# Absorption index of a single-layer attenuated shifter: margin comments

**The result.** A homogeneous film of complex index $n+ik$, with $n>1$ and $k>0$, covers part of a mask. Light of vacuum wavelength $\lambda$ crosses it at normal incidence. Interface reflections are neglected and air has index 1. If the film shifts the phase by $\pi$ relative to air and transmits the intensity fraction $T$, with $0<T<1$, then

$$d=\frac{\lambda}{2(n-1)},\qquad T=\exp\!\left(-\frac{2\pi k}{n-1}\right),\qquad k=\frac{(n-1)\ln(1/T)}{2\pi}.$$

**Conventions.** Fields carry the time factor $e^{-i\omega t}$, so a wave travelling towards $+z$ in the film is $E(z)=E(0)\,e^{2\pi i(n+ik)z/\lambda}$, and a positive $k$ means decay. $T$ is the intensity behind the film divided by the intensity behind a clear area.

**The setting.** The numbers belong to a model film of the chromium oxynitride kind at 365 nm, with a required $T$ of 8 percent. Its real index, $n$ = 2.5, is assumed.

## At "relative to air"

The film occupies a slab of thickness $d$. In the clear area the same slab contains air. The two waves are compared at the same exit plane, so the phase difference is

$$\phi=\frac{2\pi nd}{\lambda}-\frac{2\pi d}{\lambda}=\frac{2\pi(n-1)d}{\lambda}.$$

Setting $\phi=\pi$ gives $d=\lambda/[2(n-1)]$, which is 122 nm for the model film. If the air path were forgotten, the condition $2\pi nd/\lambda=\pi$ would give $d=\lambda/(2n)$. The phase difference from air would then be $\pi(n-1)/n$, or 108 degrees in the model, which is short of half a cycle.

## A wrong attempt: its value of $k$ is false

The attempt starts from the field in the film. The modulus of the field falls as $e^{-2\pi kz/\lambda}$. At the thickness of the half-cycle shifter this factor is

$$\left|\frac{E(d)}{E(0)}\right|=\exp\!\left(-\frac{\pi k}{n-1}\right).\tag{W1}$$

The attempt then equates the required transmission with this factor:

$$T=\exp\!\left(-\frac{\pi k}{n-1}\right)\qquad\text{(false)}.\tag{W2}$$

Solving for the absorption index gives

$$k_{\rm w}=\frac{(n-1)\ln(1/T)}{\pi}\qquad\text{(false)}.\tag{W3}$$

For the model film the attempt arrives at $k_{\rm w}$ = 1.21. This is the wrong answer.

## The symptom

Put $k_{\rm w}$ back into the field. From (W1), the amplitude behind the film is

$$\exp\!\left(-\frac{\pi k_{\rm w}}{n-1}\right)=\exp[-\ln(1/T)]=T$$

times the amplitude behind the clear area. Both waves are now in air, where the intensity is $\tfrac12\varepsilon_0c|E|^2$. The prefactor cancels in the ratio, and the intensity fraction is $T^2$.

The film was required to transmit 8 percent. The one specified by the attempt transmits 0.640 percent. The design fails its own requirement when its transmission is recalculated from the field.

## The faulty line

Line (W1) is true: it is a ratio of amplitudes. Line (W2) is false, because it places an intensity ratio on the left and an amplitude ratio on the right. The algebra from (W2) to (W3) is sound and carries the fault forward.

The amplitude ratio belonging to an intensity fraction $T$ is $\sqrt T$. The mended line is therefore

$$\sqrt T=\exp\!\left(-\frac{\pi k}{n-1}\right),$$

or, after squaring, $T=\exp[-2\pi k/(n-1)]$.

## At the factor of two within the exponent: a check by power balance

The factor can also be obtained from the power that the film absorbs. Take a nonmagnetic film and a forward wave. Its magnetic field is $H=(n+ik)\varepsilon_0cE$, so the mean power flow per area is

$$S=\tfrac12\,{\rm Re}(EH^*)=\tfrac12\,n\varepsilon_0c|E|^2.$$

The relative permittivity is $(n+ik)^2$, with imaginary part $2nk$. The mean power absorbed per volume is therefore

$$Q=\tfrac12\,\omega\varepsilon_0(2nk)|E|^2=\omega\varepsilon_0nk|E|^2.$$

Energy conservation requires $-dS/dz=Q$. Dividing by $S$ gives

$$-\frac{1}{S}\frac{dS}{dz}=\frac{2\omega k}{c}=\frac{4\pi k}{\lambda}.$$

The intensity exponent is thus $4\pi kd/\lambda$, twice the amplitude exponent $2\pi kd/\lambda$. With $d=\lambda/[2(n-1)]$ it becomes $2\pi k/(n-1)$, in agreement with the mended line.

## The mended derivation

Phase and attenuation can be kept in one complex factor. With reflections neglected, the field behind the film divided by the field behind the clear area is

$$\tau=\exp\!\left[\frac{2\pi i(n-1+ik)d}{\lambda}\right].$$

The requirement on the shifter is $\tau=-\sqrt T$: the minus sign is the half-cycle shift and the root is the amplitude. For the thinnest film that satisfies it, the phase and the modulus give

$$\frac{2\pi(n-1)d}{\lambda}=\pi,\qquad \frac{2\pi kd}{\lambda}=\tfrac12\ln\frac{1}{T}.$$

Dividing the second condition by the first removes both $d$ and $\lambda$:

$$\frac{k}{n-1}=\frac{\ln(1/T)}{2\pi}.$$

Hence

$$k=\frac{(n-1)\ln(1/T)}{2\pi}.$$

For the model film, $k$ = 0.603. Its amplitude factor has modulus 0.283, whose square is the required 8 percent.

## The size of the error

The false value is twice the mended one for every $n$ and $T$ admitted by the premises. The transmission changes from $T$ to $T^2$, so the film is too dark by the factor $1/T$, which is 12.5 here.

| Quantity for the model film | Mended | Wrong attempt |
|---|---:|---:|
| Absorption index | 0.603 | 1.21 |
| Amplitude modulus behind film | 0.283 | 0.0800 |
| Intensity transmission, percent | 8 | 0.640 |
| Phase relative to air, degrees | 180 | 180 |

The last row shows why a phase check does not find the slip. With reflections neglected, the phase depends on $n$ and $d$, which are the same in both columns.

## At "transmission": what the error does to an image

Consider a grating of period $p$ with equal clear and film-covered widths. Treat the mask as thin, so that the field just behind it is unity behind the clear areas and $-a$ behind the film. Centre a clear area at $x=0$. The Fourier amplitudes of orders 0 and $\pm1$ are

$$c_0=\frac{1-a}{2},\qquad c_{\pm1}=\frac{1+a}{\pi}.$$

The reversed field behind the film subtracts from the zero order and adds to the first orders.

Let the illumination be a plane wave at normal incidence, and let the lens pass these three orders with equal complex factors. In scalar imaging, with $x$ measured on the scale of the mask, the image intensity is proportional to

$$I(x)=\left[c_0+2c_1\cos\frac{2\pi x}{p}\right]^2.$$

At the edge $x=p/4$ the cosine vanishes. The logarithmic slope, multiplied by the line width $p/2$ to remove its unit, has magnitude

$$\frac{p}{2}\left|\frac{d\ln I}{dx}\right|=\frac{4\pi c_1}{c_0}=\frac{8(1+a)}{1-a}.$$

An opaque line has $a=0$ and gives 8. The mended film has $a=\sqrt T$ and gives 14.3. The film of the wrong attempt has $a=T$ and gives 9.39. Its gain over the opaque line is 22.0 percent of the gain reached by the mended film.

## At "thickness": why a different thickness does not repair the film

Suppose a film with the false index $k_{\rm w}$ has been specified and its thickness is now reduced until the transmission is right. The intensity exponent is proportional to $d$. Since $k_{\rm w}$ is twice $k$, the transmission reaches $T$ at half the original thickness. The phase is also proportional to $d$, so it has fallen from $\pi$ to $\pi/2$. The repair of one condition breaks the other.

The curve for the false index falls to the required 8 percent at 60.8 nm, where the phase shift is only $\pi/2$, while the curve for the mended index reaches it at 122 nm, where the shift is $\pi$. Plotted is the intensity transmission of the film against its thickness for the two indices, with $\lambda$ = 365 nm and $n$ = 2.5 held fixed and interface reflections neglected.

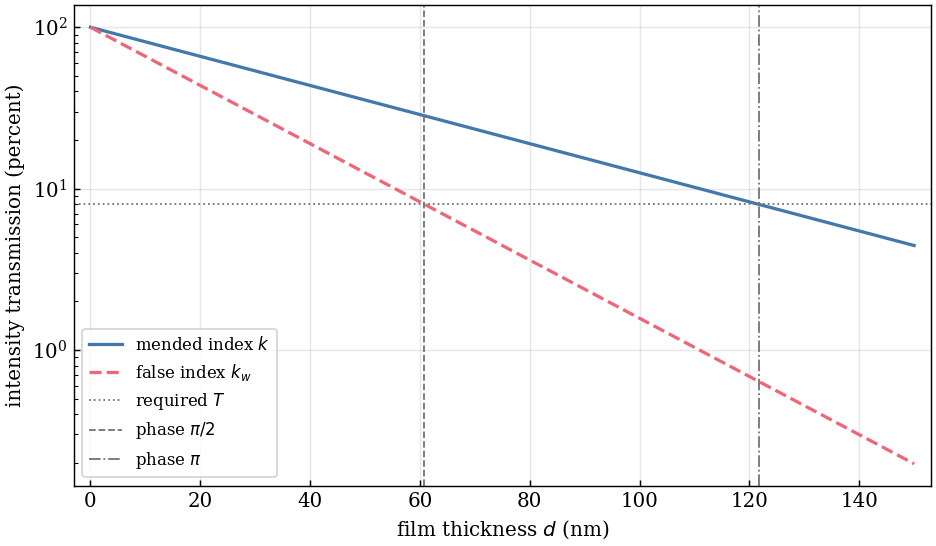

The same coupling governs small thickness errors of the mended film. At thickness $d(1+\epsilon)$,

$$T_\epsilon=T^{\,1+\epsilon},\qquad \phi_\epsilon=\pi(1+\epsilon).$$

For $\epsilon$ = 2 percent, the model film transmits 7.61 percent and shifts the phase by 184 degrees. Thickness is one variable, whereas the shifter has two conditions to meet. The second variable is the ratio $k/(n-1)$.

## At the missing wavelength

The final formula for $k$ has no explicit $\lambda$. The reason is that the required thickness grows in proportion to $\lambda$, while the intensity attenuation coefficient $4\pi k/\lambda$ falls as $1/\lambda$ at fixed $k$. Their product does not change.

The wavelength still enters through the material functions $n(\lambda)$ and $k(\lambda)$. A film suits a given wavelength if its two indices satisfy the formula there, and its thickness is then set by the phase condition.

## At the factor $n-1$

At fixed $T$ and $\lambda$, a larger $n$ calls for a larger $k$. The phase condition makes the film thinner, so the same total attenuation must take place over a shorter path. Differentiation gives

$$\left(\frac{\partial k}{\partial n}\right)_T=\frac{\ln(1/T)}{2\pi},$$

which is 0.402 for the required transmission. At fixed $T$, the required change in $k$ is this number times the change in $n$.

## At "shifts by half a cycle": thicker solutions

The condition that the field be reversed is $e^{i\phi}=-1$. It admits $\phi=(2j+1)\pi$ with any integer $j\ge0$, and the corresponding films have

$$d_j=\frac{(2j+1)\lambda}{2(n-1)},\qquad k_j=\frac{(n-1)\ln(1/T)}{2\pi(2j+1)}.$$

The printed result is the case $j=0$. For $j=1$ the model film would be 365 nm thick and would need an absorption index of 0.201. Quoting a required $k$ therefore presupposes a choice of $j$.

## At "neglecting interface reflections"

The premise can be tested by restoring the interfaces. Let the light arrive from glass of real index $n_s$, treated as a half-space, and leave into air. Write $\nu=n+ik$. At normal incidence the Fresnel amplitude transmission from index $n_1$ to index $n_2$ is $2n_1/(n_1+n_2)$, and the reflection is $(n_1-n_2)/(n_1+n_2)$.

The direct wave through the film acquires the interface factors $2n_s/(n_s+\nu)$ and $2\nu/(\nu+1)$. Each further round trip multiplies it by

$$\rho=\frac{(\nu-1)(\nu-n_s)}{(\nu+1)(\nu+n_s)}\,e^{4\pi i\nu d/\lambda}.$$

Since $|\rho|<1$ for the model film, the coherent sum over round trips is $1/(1-\rho)$. The clear area has the interface factor $2n_s/(n_s+1)$. Dividing the two fields gives $\tau_{\rm full}=F\tau$, with

$$F=\frac{2\nu(n_s+1)}{(\nu+n_s)(\nu+1)-(\nu-n_s)(\nu-1)e^{4\pi i\nu d/\lambda}}.$$

Neglecting interface reflections means setting $F=1$. With an assumed glass index of 1.5, the film designed by the simple formula has a transmission of 6.42 percent and a phase shift of 175 degrees.

To meet both conditions with the interfaces present, set $F\tau=-\sqrt T$. On the branch that joins the thinnest film as $F\to1$, the phase and modulus conditions are

$$\frac{2\pi(n-1)d}{\lambda}=\pi-\arg F,\qquad \frac{4\pi kd}{\lambda}=\ln\frac{|F|^2}{T}.$$

Their quotient is

$$k=\frac{(n-1)\ln(|F|^2/T)}{2(\pi-\arg F)}.$$

For $F=1$ this returns the simple formula. Because $F$ contains $k$ and $d$, the pair is found by iteration: calculate $F$ from the current pair, insert it on the right, and repeat. Starting from the simple result, the model film settles at $k$ = 0.537 and $d$ = 125 nm.

The interfaces thus change the required absorption index by 0.0661, whereas the slip changes it by 0.603. The change due to the interfaces is the smaller one in this model, so restoring the reflections does not account for the wrong attempt's value.